Let's grow one layer: heavily boron-doped diamond on (001) diamond, with a lattice mismatch of one part in a thousand. Dislocations already thread through it from the substrate. When one glides sideways, it leaves a line at the interface that relieves some of the strain. The curves come from isotropic elasticity, with the relief treated as uniform and each line charged its isolated energy.

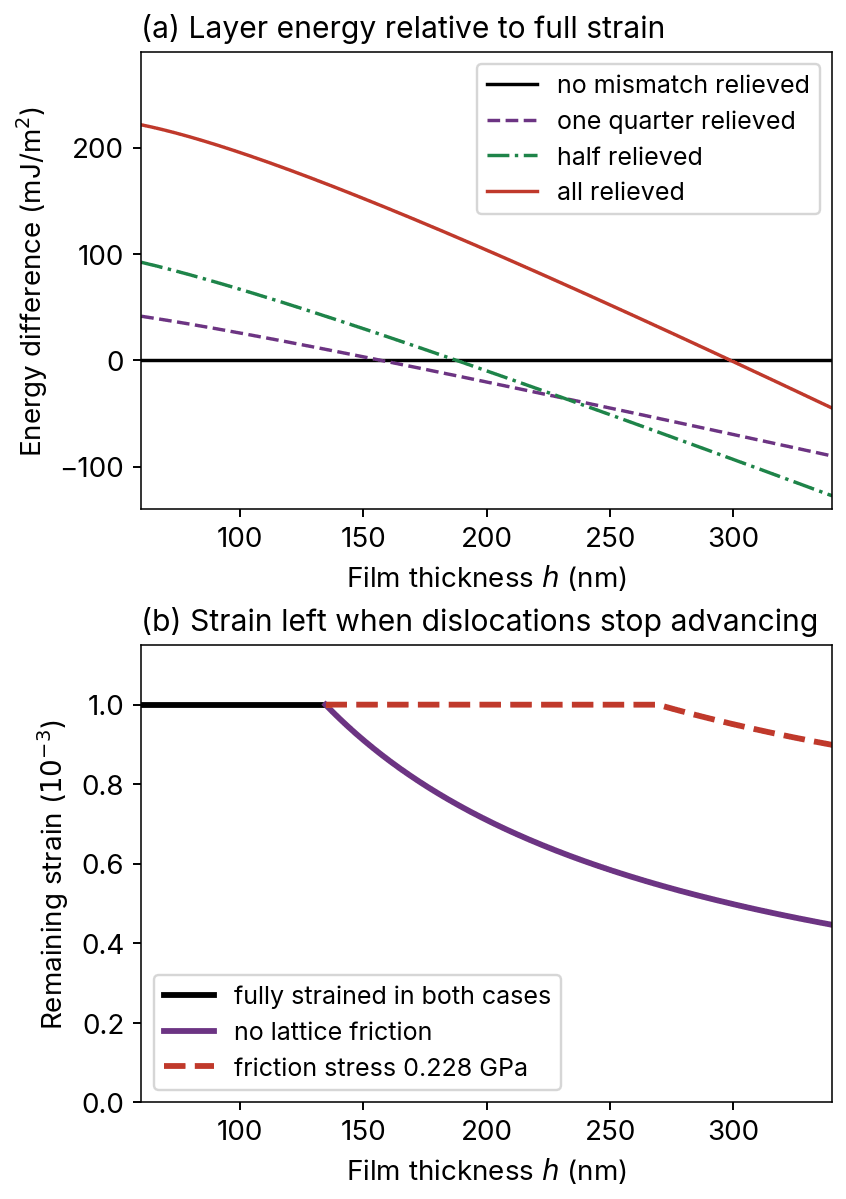

Start at the left edge of both panels. The layer is thin, every relieved state in (a) lies above the black line, and the strain in (b) stays at its full value.

Now let it thicken until the solid purple curve in (b) breaks away. Go straight up to (a) at that thickness. All three relieved states still cost energy, yet relief has begun. The first line relieves far less than a quarter of the mismatch, and it needs only to pay for itself.

How far does the relief go? Keep the thickness fixed and call the relieved fraction $s$. The stored elastic energy varies as $(1-s)^2$, while the cost of the lines grows as $s$. Together they make a parabola in $s$, and a parabola has its minimum midway between two points of equal energy.

So each crossing in (a) makes a prediction for (b). Grow the layer to where the red curve meets the black one. Here $s=0$ and $s=1$ have equal energy, so the minimum is at $s=1/2$. Drop down to the solid purple curve: half the strain should be left. Check it.

Then go back to where the green and dashed purple curves cross. Equal energy at one quarter and one half puts the minimum at three eighths, leaving a strain of $0.625\times10^{-3}$. Check that too. You can read the frictionless relaxation curve from crossings alone, without knowing the elastic constants.

Now grow the same layer again, but let the lattice resist glide with a friction stress of 0.228 GPa. Follow the dashed red curve in (b). The layer passes the first threshold without responding, and holds its full strain to about twice that thickness.

Stop at 300 nm and measure the vertical gap between red and purple. At full mismatch the shear stress on the slip plane is 0.504 GPa, so friction can hold back a strain of

$$\frac{0.228}{0.504}\times10^{-3}\approx0.45\times10^{-3}.$$

That is your gap, and it is the same at the right edge. Once the red curve has bent, friction adds a fixed amount of strain to the purple one. Within this model, further growth drives the purple curve towards zero, but the red one only towards $0.45\times10^{-3}$. However thick we grow this layer, glide alone will never remove that last part.